Reciprocity of log-slope and mask error factor in incoherent imaging

1. Premises and definitions

I want to relate two properties of a printed grating: the steepness of its image at the feature edge, and the factor by which an error on the mask is magnified in print. I work from five premises.

P1, mask. The mask is a thin binary grating of pitch p with infinitely long lines. Its transmittance is 1 in clear spaces of width wₘ, centred on x = 0, ±p, ±2p, …, and 0 between them. I quote all mask lengths at wafer scale and write d = wₘ/p. Equal lines and spaces have d = 1/2.

P2, optics. The imaging is scalar, shift-invariant and monochromatic at wavelength λ. The pupil is a uniformly transmitting disc of numerical aperture NA < 1, the image space has refractive index 1, and there is no aberration other than a defocus z. I normalise the image intensity I so that a clear mask gives I = 1.

P3, incoherence. The fields at distinct mask points are uncorrelated. The image is then the convolution of the intensity transmittance of the mask with the intensity point-spread function.

P4, resist. At dose E a space opens wherever E·I(x) exceeds a fixed threshold Eₜ, with I taken in the single plane z. I call the width of the printed space w.

P5, pitch. The pitch lies in the band λ/(2NA) < p ≤ λ/NA.

The image is even in x, so the edges of the central space lie at x = ±w/2. I define the normalised image log-slope and the mask error enhancement factor by

NILS = w·|∂I/∂x|/I at x = w/2,
MEEF = ∂w/∂wₘ at fixed E, z and p.   (1)

Printing to size means that the dose is chosen to give w = wₘ on the nominal mask. That dose is held fixed when the mask width is varied.

2. What the edge condition gives by itself

By P4 the right-hand edge satisfies

E·I(w/2; wₘ, z) = Eₜ.   (2)

I suppose that the intensity falls through this edge, ∂I/∂x < 0, and I check this below for the actual image. Taking the differential of (2) at fixed z and dividing by E gives

I·dE/E + (1/2)(∂I/∂x)·dw + (∂I/∂wₘ)·dwₘ = 0.

The factor 1/2 appears because each edge moves by half the change in width. Solving for dw, I find

dw = (2/|∂I/∂x|)·[(∂I/∂wₘ)·dwₘ + I·dE/E].   (3)

Setting first dE = 0 and then dwₘ = 0 yields the two sensitivities

MEEF = 2(∂I/∂wₘ)/|∂I/∂x|,   ∂ln w/∂ln E = 2/NILS.   (4)

The image slope stands in the numerator of NILS and in the denominator of MEEF, so it cancels from their product:

NILS·MEEF = 2w·(∂I/∂wₘ)/I at x = w/2.   (5)

To evaluate the product I therefore need the intensity at the edge and its response to the mask width at that fixed position.

3. The transfer function

By P3 and the convolution theorem, each spatial harmonic of the mask transmittance is multiplied by the optical transfer function. By the autocorrelation theorem, this function is the autocorrelation of the pupil function, divided by the pupil area to meet the normalisation in P2.

I use pupil coordinates (u, v), the transverse spatial frequencies in units of NA/λ, so that the pupil is the unit disc with area π. A plane wave that travels an axial distance z acquires the phase

Φ(u, v) = (2πz/λ)·√(1 − NA²(u² + v²)),

and the pupil function is exp(iΦ) inside the disc and zero outside. In these units the grating frequency 1/p is a displacement 2ν, where

ν = λ/(2·NA·p).   (6)

The transfer factor M of the first harmonic is thus the integral of exp(iΔΦ)/π over the overlap of two unit discs centred at u = ±ν, with

ΔΦ = Φ(u + ν, v) − Φ(u − ν, v).

The overlap is symmetric in u and in v, while ΔΦ is odd in u and even in v. The sine part of the integral cancels and the cosine part is four times its value over one quadrant:

M = (4/π) ∫ dv ∫ du cos ΔΦ,
with 0 ≤ v ≤ √(1 − ν²) and 0 ≤ u ≤ √(1 − v²) − ν.   (7)

M is real and even in z, and I keep its sign. In focus cos ΔΦ = 1, and the remaining integral of √(1 − v²) − ν over v gives

M₀ = (2/π)·[arccos ν − ν·√(1 − ν²)].   (8)

This is the overlap area as a fraction of the pupil area. Since |cos ΔΦ| ≤ 1, I have |M| ≤ M₀ at every defocus.

The factor Mₙ of the nth harmonic follows on replacing ν by nν, and it vanishes for nν ≥ 1 because the discs then have no area in common. Premise P5 is the statement 1/2 ≤ ν < 1. In this band the discs overlap for the first harmonic, and every harmonic with n ≥ 2 is blocked at any z.

4. The image

The Fourier coefficients of the transmittance are the averages of cos(2πnx/p) weighted by the clear space. Integrating from −wₘ/2 to wₘ/2 and dividing by p gives

a₀ = d,   aₙ = sin(πnd)/(πn).   (9)

The transmittance is a₀ + 2Σ aₙ cos(2πnx/p), summed over n ≥ 1. Multiplying each term by its transfer factor leaves

I(x) = d + (2M/π)·sin(πd)·cos(2πx/p).   (10)

I keep d general here, because MEEF requires a derivative with respect to it. The two derivatives I need are

∂I/∂x = −(4M/p)·sin(πd)·sin(2πx/p),
∂I/∂wₘ = (1/p)·[1 + 2M·cos(πd)·cos(2πx/p)].   (11)

From now on I require M > 0. The intensity then falls monotonically from x = 0 to x = p/2, as supposed in section 2. For M = 0 the image is uniform and has no edge, and for M < 0 its maxima lie under the opaque lines.

5. Equal lines and spaces printed to size

I set d = 1/2 and w = p/2, which puts the edge at x = p/4. There cos(2πx/p) = 0 and sin(2πx/p) = 1, so (10) and (11) become

I = 1/2,   |∂I/∂x| = 4M/p,   ∂I/∂wₘ = 1/p.   (12)

By (2), the dose that prints to size is E₀ = 2Eₜ. It does not contain M, so one dose holds the size at every defocus with M > 0.

Inserting (12) into the definition (1) gives

NILS = (p/2)·(4M/p)/(1/2) = 4M,   (13)

and inserting it into (4) gives

MEEF = 2·(1/p)/(4M/p) = 1/(2M).   (14)

Their product is

NILS·MEEF = 2.   (15)

This holds under P1 to P5 for equal lines and spaces printed to size, at every pitch in the band and every defocus with M > 0. Equation (5) shows why M drops out. The edge sits on a node of the transmitted harmonic, so both the edge intensity and its response to the mask width come from the mean term d. That term is proportional to wₘ and is unaffected by defocus.

The band also limits each factor separately. Differentiating (8) gives dM₀/dν = −(4/π)·√(1 − ν²), which is negative, so M₀ is largest at ν = 1/2. Hence M ≤ 2/3 − √3/(2π) = 0.391, and throughout the band NILS ≤ 1.56 and MEEF ≥ 1.28.

6. Consequences for the process window

Combining (15) with (4) gives ∂ln w/∂ln E = MEEF. Since w = wₘ at the nominal point, the first-order width error is

δw/w = (1/(2M))·(δwₘ/wₘ + δE/E).   (16)

A fractional mask error and an equal fractional dose error move the edge by the same amount. Also, the requirement NILS ≥ N, for any positive N, is equivalent to MEEF ≤ 2/N, so the two admit the same set of defocus values.

For finite errors I write e = E/E₀. The edge condition (2) becomes I(w/2) = 1/(2e), and solving (10) for w gives

w = (p/π)·arccos{π·[1/(2e) − d]/[2M·sin(πd)]},   (17)

provided the argument lies strictly between −1 and 1. The argument vanishes when e = 1/(2d). This dose therefore restores w = p/2 on a biased mask, whatever the positive value of M.

Now I allow the width a fractional tolerance t, with 0 < t < 1, on the nominal mask. At the limits w = (p/2)(1 ± t) I have cos(πw/p) = ∓sin(πt/2), so (10) gives the limiting doses

e± = 1/(1 ∓ b),   b = (4M/π)·sin(πt/2).

The bound on M ensures b < 1. By (17), w increases with e, so the acceptable doses fill the interval between these limits. Its length is the exposure latitude

EL = e₊ − e₋ = 2b/(1 − b²).   (18)

To first order in t this is EL = 4Mt = t·NILS = 2t/MEEF.

7. The roles of the pitch band and of incoherence

To see what P5 contributes, I let the pitch grow until the second harmonic passes while the third is still blocked. The image (10) gains the term

(M₂/π)·sin(2πd)·cos(4πx/p).

At d = 1/2 this term vanishes for all x, so NILS remains 4M. Its derivative with respect to wₘ at the edge, however, is (2M₂/p)·cos π·cos π = 2M₂/p. Then

MEEF = (1 + 2M₂)/(2M),   NILS·MEEF = 2(1 + 2M₂).   (19)

A sinusoidal nominal image is therefore not sufficient for (15). The second harmonic that a mask error creates must be blocked as well.

To see what P3 contributes, I restore P5 and replace P3 by illumination from a uniform disc of mutually incoherent plane waves that just fills the pupil. This is the coherence factor σ = 1, where σ is the ratio of source radius to pupil radius. The amplitude transmittance of the binary mask equals its intensity transmittance, so the diffraction orders ±n have the amplitudes aₙ of (9). In the pupil, order n is displaced from its source point by 2nν.

The zero order passes for every source point. Orders with |n| ≥ 2 are displaced by at least 4ν ≥ 2 and miss the pupil. Orders +1 and −1 are separated by 4ν and cannot pass together. Each of them passes for a fraction M₀ of the source, since the relevant region is again the overlap of two unit discs a distance 2ν apart.

Where a first order passes, it adds a₁² + 2a₀a₁·cos(2πx/p ± ΔΦ) to the background a₀². Averaging over the source turns the first of these terms into M₀a₁² and, by (7), the second into 2a₀a₁M·cos(2πx/p). Adding both first orders, I obtain

I(x) = d² + (2M₀/π²)·sin²(πd) + (4Md/π)·sin(πd)·cos(2πx/p).   (20)

At d = 1/2 and x = p/4, this image has |∂I/∂x| = 4M/p and ∂I/∂wₘ = 1/p, the same as in (12). Its edge intensity is different, namely Iₑ = 1/4 + 2M₀/π². With the dose reset to Eₜ/Iₑ to print to size, (1) and (4) give

MEEF = 1/(2M),   NILS = 2M/Iₑ,
NILS·MEEF = 4/(1 + 8M₀/π²)   for σ = 1.   (21)

This product is still independent of defocus. It depends on pitch through M₀, and it exceeds 2 because 8M₀/π² < 1. The value 2 in (15) thus rests on the incoherence of P3, which a source that just fills the pupil does not supply.

8. Numerical illustration

I take ArF exposure at λ = 193 nm with NA = 0.85 and p = 180 nm, so the nominal lines and spaces are 90 nm wide. The band P5 runs from 113.5 nm to 227.1 nm and contains this pitch, with ν = 0.631. I evaluate M from (8) in focus and from (7) out of focus. NILS, MEEF and EL follow from (13), (14) and (18) for the incoherent model, with a width tolerance of ±10 %. The last column is NILS from (21) for σ = 1, where MEEF is the same as in the incoherent model.

z (nm)    M    NILS    MEEF    EL (%)    NILS at σ = 1
0    0.254    1.02    1.97    10.1    1.68
50    0.239    0.955    2.09    9.54    1.58
100    0.197    0.789    2.53    7.87    1.31
150    0.139    0.557    3.59    5.55    0.924

M is positive in all four rows. The product NILS·MEEF is 2 in each row for the incoherent model, and 3.32 in each row for σ = 1.

NILS and MEEF of the incoherent model mirror each other on a logarithmic axis when the pitch is varied within the band: NILS rises with p, MEEF falls by the same factor, and their product stays at 2. I draw the curves from (8), (13), (14) and (21) for equal lines and spaces printed to size in focus, with λ = 193 nm and NA = 0.85. For σ = 1 MEEF is unchanged but NILS is higher, so the product lies above 2 and falls slowly with pitch, to 3.04 at the upper end of the band.

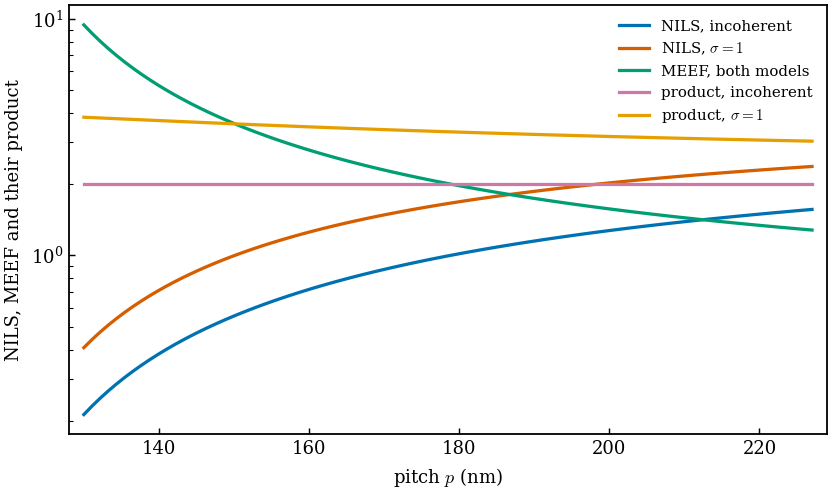

In the incoherent model, a mask space that is too wide by 2 nm at wafer scale prints, by (17) at the dose E₀, too wide by 3.94 nm in focus and by 7.20 nm at a defocus of 150 nm. Lowering the dose to 0.9783·E₀ removes the error in both planes. Between these two planes NILS falls by a factor of 1.82, and MEEF rises by the same factor.